# A straight-line gap formula for a lattice-matched quaternary

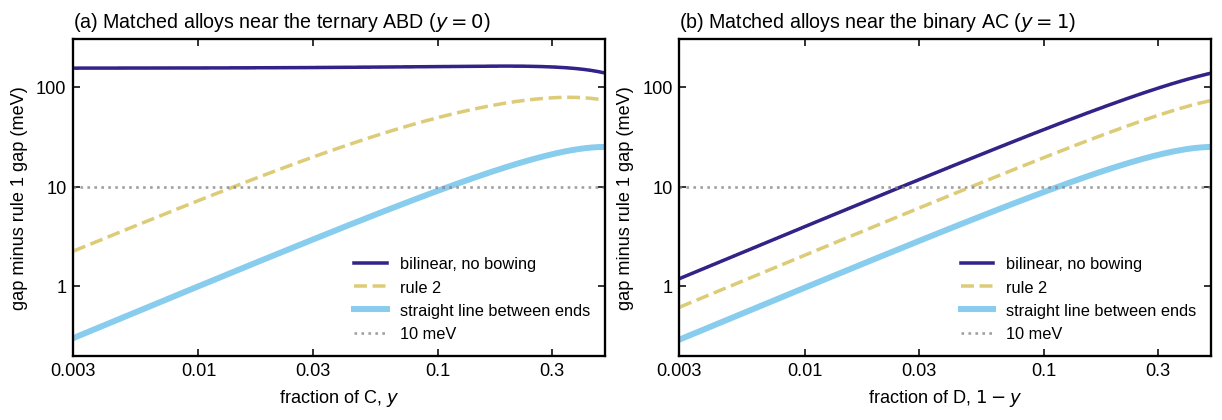

**Problem.** A model alloy A$_x$B$_{1-x}$C$_y$D$_{1-y}$ is matched to a substrate with the lattice constant of AC. Matching fixes $x$ for each $y$, so the alloys form a line from the ternary ABD ($y=0$, $x\approx0.52$) to the binary AC ($y=1$, $x=1$). Only the gap at $\Gamma$ is followed.

Rule 1 interpolates the four binary gaps bilinearly, then subtracts the bowing from mixing A with B and from mixing C with D. Its end values are 2.061 eV and 1.523 eV. The simple candidate is the line between them:

$$E_{\text{line}}(y)=2.061-0.538\,y\quad\text{(eV)}$$

1. Where does it reproduce rule 1 to within 10 meV?
2. Can one extra constant extend that range?
3. Why does it do so much better than the bilinear formula without bowing?
4. Does the range survive a change of interpolation rule?

**Solution**

**1. The range.** Follow the light blue curve to the dotted line in each panel. The crossings lie at nearly the same distance from the two ends, about 0.11. The line is therefore good to 10 meV for

$$y\lesssim0.11\quad\text{or}\quad y\gtrsim0.89 .$$

**2. One more constant.** Near both ends, the light blue curve rises by one decade per decade of composition, so the error starts out linear. The two panels also give almost the same prefactor. This suggests a symmetric parabola, $\Delta=b\,y(1-y)$.

Read $\Delta$ at $y=0.01$ in panel (a) and divide by $0.01\times0.99$. This gives $b\approx0.10$ eV. The test is the middle of the composition range, which played no part in the fit: the parabola predicts $b/4\approx25$ meV there. Compare this with the light blue curve at the right edge of either panel. It passes, so

$$E(y)\approx2.061-0.538\,y-0.10\,y(1-y)\quad\text{(eV)}$$

follows rule 1 to well within 10 meV along the whole matched line.

**3. Where the bowing went.** In panel (a), the dark blue curve levels off towards small $y$ instead of falling. Removing C leaves a ternary in which A and B are still mixed, and the bilinear formula misses all of that bowing, about 155 meV. The straight line has it built into its left end value.

The dark blue curve also shows why the remaining error is small. The total bowing is about 155 meV at ABD and zero at AC, so a linear share at $y=0.5$ would be about 78 meV. The curve reads about 140 meV there, an excess of roughly 60 meV. Yet the straight line is off by only 25 meV. The other 35 meV or so is cancelled by the bilinear part, which arches *above* its own chord because $x$ changes along with $y$. The small $b$ is thus a partial cancellation belonging to this set of binaries and this substrate. For another set, $b$ must be found again.

**4. A second rule.** Rule 2 takes a weighted mean of the four ternary gaps. It uses the same input data and agrees with rule 1 on the ternary edges, but differs inside. Neither rule is a measurement of the quaternary.

In both panels, the light blue curve lies between the dashed curve and zero, which is rule 1 itself. The straight line therefore gives a gap *between* the two rules at every composition drawn. Its error against rule 2 is the vertical difference between dashed and light blue, taken in meV rather than as a distance on the logarithmic axis. At $1-y=0.09$ in panel (b), this is about $18-8=10$ meV. In panel (a), the same difference is reached much sooner, near $y=0.015$.

**Result**

| Requirement | Range of the straight line |
|---|---|
| within 10 meV of rule 1 | $y\lesssim0.11$ or $1-y\lesssim0.11$ |
| within 10 meV of both rules | $y\lesssim0.015$ or $1-y\lesssim0.09$ |

The parabola from part 2 widens only the first range. It moves the formula towards rule 1 and away from rule 2, so it is worth using once a measured quaternary gap has favoured rule 1.

Run time: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
